# When does a small surrogate uncertainty certify the energies of a band?

## Question

I am modelling an Au adatom that hops between neighbouring hollow sites of Al(100), along the straight line over the bridge site. In my model the energy $f$ depends on one coordinate $x$, has an assumed period $a$ = 2.9 Å, and is mirror symmetric about the hollow site. With $\theta=2\pi x/a$, the hollow lies at $\theta=0$ and the bridge at $\theta=\pi$. Energies are measured from the hollow, and the force is $F=-df/dx$. The values below are made up for the exercise and rounded to three decimals, like the output of a total-energy calculation.

| Image | $\theta$ | Energy (eV) | Force (eV/Å) |
|---|---|---|---|
| hollow | $0$ | 0 by definition | 0 by symmetry |
| first | $\pi/3$ | 0.120 | -0.448 |
| second | $2\pi/3$ | 0.336 | -0.366 |
| bridge | $\pi$ | 0.421 | 0 by symmetry |

I had the first three rows at the start and computed the bridge afterwards. I interpolate with a Gaussian-process surrogate and want to stop once its posterior standard deviation along the band of images is below a tolerance $\tau$ = 10 meV. But my surface is one fixed function, and nothing about it is random.

1. What does the posterior deviation guarantee for a fixed function?
2. Could I have stopped before computing the bridge?
3. What do these data say about the Fourier amplitudes of the surface, the barrier and the curvature at the hollow, and how does the rounding carry into them?

## Answer

The posterior deviation $s(x)$ has a meaning that needs no probability. If the data are free of noise and $f$ lies in the Hilbert space of the kernel, the surrogate $m$ obeys

$$|f(x)-m(x)|\le \|f\|\,s(x),$$

where the norm and the deviation belong to the same kernel. The data give a lower limit on $\|f\|$, whereas a stopping rule needs an upper limit, which has to enter as a separate premise. I derive the bound first, then add the rounding, and then invert your table.

### 1. The bound

Let $k(x,x')$ be a real positive-definite kernel and $\mathcal H$ its reproducing-kernel Hilbert space, in which $f(x)=\langle f,k(x,\cdot)\rangle$. Take the prior mean to be zero and suppose that $f\in\mathcal H$.

Each quantity of interest will be a bounded linear functional $L$ of the surface. By the Riesz theorem it has a representer $\ell\in\mathcal H$ with $Lf=\langle f,\ell\rangle$. For the energy at $x$ the representer is $k(x,\cdot)$. For the force component $F_\alpha$ it is $-\partial k(x,\cdot)/\partial x_\alpha$, provided that the kernel has continuous mixed second derivatives.

The $N$ data are functionals of the same kind, $y_i=\langle f,g_i\rangle$, with linearly independent representers $g_i$. Their Gram matrix $K_{ij}=\langle g_i,g_j\rangle$ is then invertible. With $b_i=\langle g_i,\ell\rangle$, the posterior mean and variance of Gaussian-process regression are

$$m=\sum_i (K^{-1}y)_i\,g_i,\qquad s_L^2=\langle\ell,\ell\rangle-b\cdot K^{-1}b. \tag{1}$$

Here these two formulas serve as definitions, and $s(x)$ denotes $s_L$ for the energy at $x$. The prediction for $Lf$ is a weighted sum of the data,

$$Lm=w\cdot y,\qquad w=K^{-1}b.$$

Now form the part of the representer that the data miss,

$$r=\ell-\sum_i w_i\,g_i .$$

It is orthogonal to every $g_j$, since $\langle r,g_j\rangle=b_j-(Kw)_j=0$. Its squared length is

$$\|r\|^2=\langle\ell,\ell\rangle-2\,w\cdot b+w\cdot Kw=s_L^2 .$$

So the posterior deviation is the distance from $\ell$ to the span of the data representers. The prediction error is

$$Lf-Lm=\langle f,\ell\rangle-\sum_i w_i\langle f,g_i\rangle=\langle f,r\rangle=\langle f-m,r\rangle,$$

where the last step uses the fact that $m$ lies in that span.

The surrogate reproduces the data, because $\langle m,g_j\rangle=y_j$. Hence $f-m$ is orthogonal to every $g_j$, and therefore to $m$. Pythagoras' theorem gives

$$\|f\|^2=\|m\|^2+\|f-m\|^2\ \ge\ \|m\|^2=y\cdot K^{-1}y. \tag{2}$$

The Cauchy–Schwarz inequality applied to $\langle f-m,r\rangle$ now yields

$$|Lf-Lm|\le s_L\sqrt{\|f\|^2-y\cdot K^{-1}y}\ \le\ \|f\|\,s_L. \tag{3}$$

This holds for the energy and for each force component, each with its own $s_L$. For a force, $s_L$ comes from (1) with the differentiated kernel.

The first inequality in (3) cannot be improved. For $s_L>0$ and any $B\ge\|m\|$, the two surfaces

$$f_\pm=m\pm\sqrt{B^2-\|m\|^2}\;\frac{r}{s_L} \tag{4}$$

reproduce all the data and have norm $B$. Since $Lr=\langle r,\ell\rangle=s_L^2$, both turn that inequality into an equality.

### 2. The stopping rule

Suppose that a number $B\ge\|f\|$ is known. Then (3) certifies every energy on the band to within $\tau$ as soon as

$$B\,\max_{\text{band}}s(x)<\tau. \tag{5}$$

The highest and the lowest energy on the band are then each known to within $\tau$, and their difference to within $2\tau$.

Equation (2) does not supply $B$, because it bounds the norm from below. If one more datum $Lf$ is added, the new surrogate is $m+(Lf-Lm)\,r/s_L^2$, which fits both the old data and the new one. Since $r$ is orthogonal to $m$,

$$\|m_{\rm new}\|^2=\|m\|^2+\frac{(Lf-Lm)^2}{s_L^2}. \tag{6}$$

The lower limit therefore never falls as data are added. It can refute a proposed $B$ by rising above it.

A fitted kernel amplitude does not supply $B$ either. Replacing $k$ by $\sigma^2k$ multiplies $s$ by $\sigma$ and divides the norm by $\sigma$, which leaves (3) unchanged. The Gaussian log-likelihood is $-y\cdot K^{-1}y/(2\sigma^2)-N\ln\sigma$ plus a constant, and it peaks at $\sigma=\|m\|/\sqrt N$, with the norm of the unscaled kernel. Stopping when $\sigma s<\tau$ is thus rule (5) with $\sigma$ in the place of $B$. For $N>1$ and nonzero data, this $\sigma$ lies below the lower limit (2).

### 3. How errors in the data carry through

Your table contains $\hat y=y+e$, where the errors obey $|e_i|\le\delta_i$. Let $\hat m$ be the surrogate built from $\hat y$. The weights $w$ and the deviation $s_L$ do not depend on the data values, so

$$Lf-L\hat m=\langle f,r\rangle-w\cdot e .$$

Bounding the two terms separately gives

$$|Lf-L\hat m|\le\Delta_L=B\,s_L+\rho_L,\qquad \rho_L=\sum_i|w_i|\,\delta_i. \tag{7}$$

The first term covers what the images leave unsampled. The second covers the errors in the data, and $|w\cdot e|$ reaches it when $e_i=\delta_i\,\mathrm{sign}\,w_i$. No independence of the errors has been assumed.

The lower limit on the norm shifts as well. The difference $\hat m-m$ is $\sum_i e_i\chi_i$, where $\chi_i=\sum_j(K^{-1})_{ij}\,g_j$ has squared norm $(K^{-1})_{ii}$. The triangle inequality and (2) give

$$\|f\|\ge\|\hat m\|-\eta,\qquad \eta=\sum_i\delta_i\sqrt{(K^{-1})_{ii}}. \tag{8}$$

### 4. A model for the hop

Periodicity and mirror symmetry allow a cosine series, whose amplitudes $c_n$ are the unknown parameters. I choose the norm and its kernel as

$$f(\theta)=\sum_{n=0}^\infty c_n\cos n\theta,\qquad \|f\|^2=\sum_{n=0}^\infty\frac{c_n^2}{q^n},$$

$$k(\theta,\theta')=\sum_{n=0}^\infty q^n\cos n\theta\,\cos n\theta' .$$

The reproducing property holds because the factor $q^n$ in the kernel cancels the $q^{-n}$ in the inner product. The kernel is dimensionless, so $s(\theta)$ is a pure number and the norm is an energy.

I use an assumed decay parameter $q$ = 0.1 and an assumed upper limit $B$ = 1 eV on the norm. All results below belong to this model and these made-up data, and none is a measured property of Au on Al(100). Each term of the norm is at most the whole sum, so the premise implies

$$|c_n|\le B\,q^{n/2}. \tag{9}$$

A functional is specified by its values $u_n=L[\cos n\theta]$, and its representer has amplitudes $q^nu_n$. It is bounded when $\sum_n q^nu_n^2$ converges. This covers the four functionals needed here, with primes denoting derivatives with respect to $\theta$:

| Quantity | $u_n$ |
|---|---|
| energy $f(\theta)$ | $\cos n\theta$ |
| slope $f'(\theta)$ | $-n\sin n\theta$ |
| second derivative $f''(0)$ | $-n^2$ |
| amplitude $c_j$ | 1 for $n=j$, otherwise 0 |

If $G_{in}$ denotes the $u_n$ of datum $i$, the ingredients of (1) are

$$K_{ij}=\sum_n q^nG_{in}G_{jn},\qquad b_i=\sum_n q^nG_{in}u_n,\qquad \langle\ell,\ell\rangle=\sum_n q^nu_n^2 .$$

I carry these sums to $n=20$ and order the data as

$$y=\big(f(0),\ f(\pi/3),\ f(2\pi/3),\ f'(\pi/3),\ f'(2\pi/3),\ f(\pi)\big).$$

The forces at the hollow and the bridge are left out, since they vanish for every function in the space. The six remaining representers are independent: $\cos n\theta$ is a polynomial of degree $n$ in $\cos\theta$, and these four values and two slopes fix a polynomial of degree five by Hermite interpolation.

The slopes follow from $f'=-aF/2\pi$ and are 0.2068 eV and 0.1689 eV. I take rounding to be the sole error in the data. Then $\delta_i$ is zero for the reference energy and 0.5 meV for the other three energies. The force error of 0.5 meV/Å becomes 0.23 meV for each slope.

### 5. Before the bridge was computed

Use the first five data and let $L$ be the energy at the bridge. The weights $w=K^{-1}b$ come out as

(0.445, 0.820, -0.265, 0.917, 1.370).

They predict $\hat m(\pi)$ = 0.4305 eV, with $s(\pi)$ = 0.0465. The two terms of (7) are 46.5 meV and 1.1 meV, so the guaranteed error limit is 47.6 meV. This exceeds your tolerance.

The failure is not caused by slack in the bound. The five-point surrogate has norm 0.732 eV. By (4), there are two surfaces of norm $B$ that reproduce all five printed values and whose bridge energies lie 31.7 meV above and below the prediction. Any single estimate misses one of them by at least that amount, which is more than $\tau$. **Under these premises you could not have stopped.**

The bridge energy that you then computed differs from the prediction by 9.5 meV, inside the error limit. By (6), it raises the norm of the surrogate to $\|\hat m\|$ = 0.760 eV. With $\eta$ = 0.049 eV, equation (8) gives $\|f\|\ge$ 0.71 eV. The assumed $B$ is consistent with the data. The likelihood amplitude $\sigma$ = 0.31 eV lies below the lower limit and could not replace it.

### 6. The amplitudes

Now use all six data and apply (1) and (7) to each amplitude. I write $\hat c_n$ for the estimate, and $s_n$, $\rho_n$ and $\Delta_n$ for the deviation, the rounding term and the total error limit. All entries are in meV.

| $n$ | $\hat c_n$ | $B s_n$ | $\rho_n$ | $\Delta_n$ |
|---|---|---|---|---|
| 0 | 222.17 | 1.00 | 0.42 | 1.42 |
| 1 | -213.08 | 0.63 | 0.46 | 1.09 |
| 2 | -11.42 | 0.20 | 0.38 | 0.58 |
| 3 | 1.83 | 0.03 | 0.42 | 0.45 |
| 4 | -0.25 | 0.10 | 0.21 | 0.31 |
| 5 | 0.75 | 0.31 | 0.13 | 0.44 |

Every surface of norm at most $B$ whose values round to your table has its amplitudes within $\hat c_n\pm\Delta_n$. The interval for $c_4$ contains zero, while the other five intervals fix a sign.

For $c_3$ the rounding term is the larger one, so more printed digits would remove most of its error limit. For $c_5$ the term $Bs_n$ is the larger one, and it does not depend on the number of digits.

### 7. A certificate for the whole band

Rule (5) needs a limit on $s$ at every point, including those between the images. The residual $r$ is linear in the functional, so the residual for the energy at $\theta$ is $\sum_n r_n\cos n\theta$, where $r_n$ is the residual for $c_n$. The triangle inequality gives $s(\theta)\le\sum_n s_n$. Moreover $s_n\le q^{n/2}$, by (1). Define the tail sums

$$T_p=\sum_{n=6}^\infty n^p\,q^{n/2},\qquad T_0=\frac{q^3}{1-\sqrt q}.$$

Their values are $T_0$ = 0.00146, $T_1$ = 0.00945 and $T_2$ = 0.0621. Then

$$B\max_\theta s(\theta)\le B\Big(\sum_{n=0}^5 s_n+T_0\Big),$$

and the right-hand side is 3.7 meV. Rule (5) is met for noise-free data at these images.

Without and with the bridge point, the error limit $B\,s(\theta)$ for noise-free data is compared below with the tolerance $\tau$ = 10 meV, for $q$ = 0.1 and $B$ = 1 eV. Without the bridge, it vanishes at the three computed images but crosses $\tau$ beyond the second image and reaches 46.5 meV at $\theta=\pi$. With the bridge, it vanishes there too and stays under the bound of 3.7 meV along the whole band.

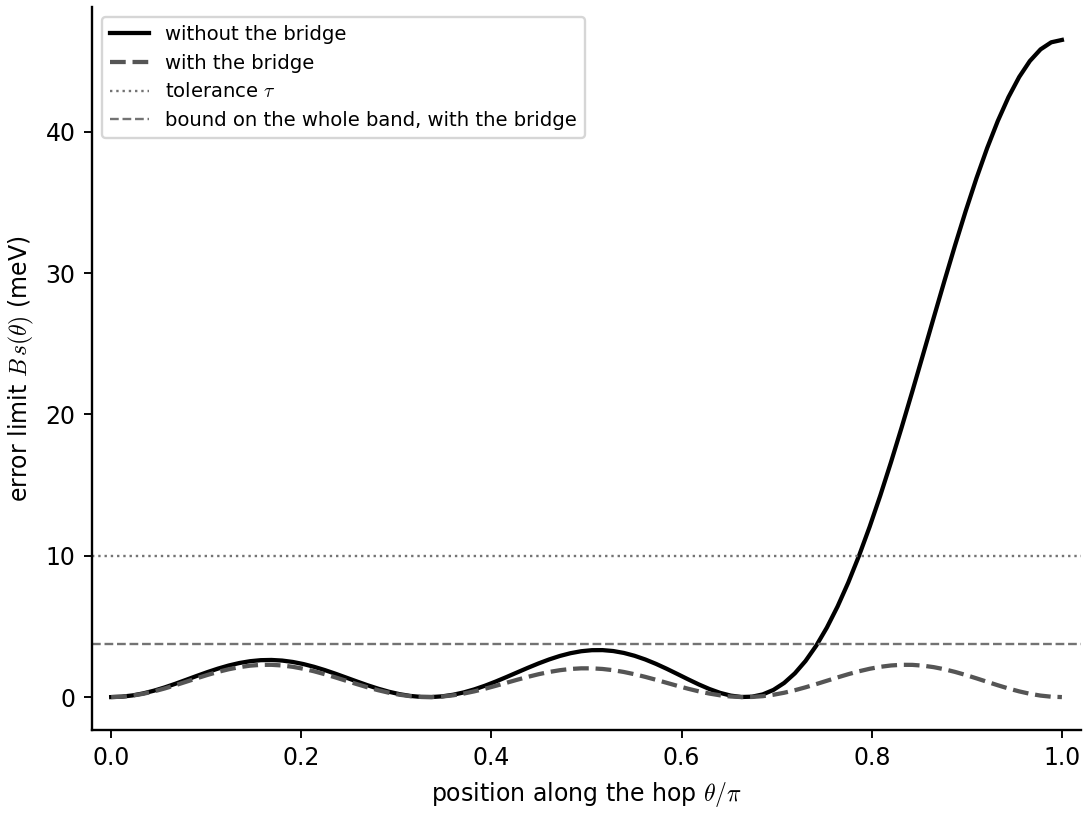

To include the rounding, add up the errors of the amplitudes. For $n\ge6$, inequality (9) and its counterpart for $\hat m$ give $|c_n-\hat c_n|\le(B+\|\hat m\|)\,q^{n/2}$. Hence, for every $\theta$,

$$|f(\theta)-\hat m(\theta)|\le\varepsilon=\sum_{n=0}^5\Delta_n+(B+\|\hat m\|)\,T_0 .$$

This gives $\varepsilon$ = 6.9 meV, which is below $\tau$. **With the bridge point included, the energies of the whole band are certified.** Since $\varepsilon$ is linear in $B$, the certificate survives for any assumed limit up to about 1.8 eV.

Differentiating the series brings in a factor $n$ in each term, so the surrogate force $\hat F$ obeys

$$|F-\hat F|\le\frac{2\pi}{a}\Big[\sum_{n=1}^5 n\,\Delta_n+(B+\|\hat m\|)\,T_1\Big].$$

The right-hand side is 51 meV/Å. Any force tolerance above this number is therefore met along the whole band.

### 8. The barrier and the curvature

The bridge energy is the barrier if the surface rises monotonically from the hollow to the bridge. For $0<\theta<\pi$ we have $|\sin n\theta|\le n\sin\theta$, so

$$f'(\theta)=-\sum_{n\ge1}n\,c_n\sin n\theta\ \ge\ \Big(-c_1-\sum_{n\ge2}n^2|c_n|\Big)\sin\theta\ \ge\ \mu\sin\theta .$$

Here $\mu$ takes every amplitude at its least favourable value:

$$\mu=-\hat c_1-\Delta_1-\sum_{n=2}^5n^2\big(|\hat c_n|+\Delta_n\big)-B\,T_2 .$$

The result is $\mu$ = 43 meV, and it stays positive for $B$ up to about 1.6 eV. Every admissible surface therefore has its minimum at the hollow and its maximum at the bridge, with no stationary point between them. The barrier of the model is the bridge energy, **421 ± 0.5 meV**, with the rounding as its whole error.

The curvature at the hollow is $\kappa=(2\pi/a)^2f''(0)$. Applying (7) with $u_n=-n^2$ gives

$\kappa$ = 1.07 ± 0.22 eV/Å².

Of this error limit, 0.203 eV/Å² comes from the unsampled part and 0.018 eV/Å² from rounding. The limit amounts to 21 % of the value, although the energies are certified to $\varepsilon$. The factor $n^2$ gives extra weight to the high harmonics, which the images constrain least in proportion to their allowed size (9).

For an adatom of mass $M$ = 197 amu moving along $x$ over a fixed substrate, the harmonic frequency is $\nu=\sqrt{\kappa/M}/2\pi$. It increases with $\kappa$, so the ends of the curvature interval map onto the ends of the frequency interval. The estimate is 1.15 THz, with limits of 1.03 and 1.27 THz.

### 9. Why the premise on the norm cannot be dropped

Consider the function

$$h(\theta)=A\sin^2 3\theta=\frac A2\,(1-\cos6\theta),\qquad \|h\|=\frac{|A|}{2}\sqrt{1+q^{-6}} .$$

It lies in $\mathcal H$, and both its value and its slope vanish at all four images. For any $A$, the surface $\hat m+h$ therefore yields your table, the same surrogate, the same $s(\theta)$ and the same $\hat y\cdot K^{-1}\hat y$.

With $A$ = 0.1 eV, this surface reaches 0.502 eV at $\theta=5\pi/6$, which is higher than the bridge. Its norm is 50 eV, so the premise $\|f\|\le B$ excludes it, while the data do not. As $A$ grows, the barrier and the norm grow without limit and the table stays the same. The certified energies, the barrier and the intervals above are thus consequences of the data together with the assumed $q$ and $B$.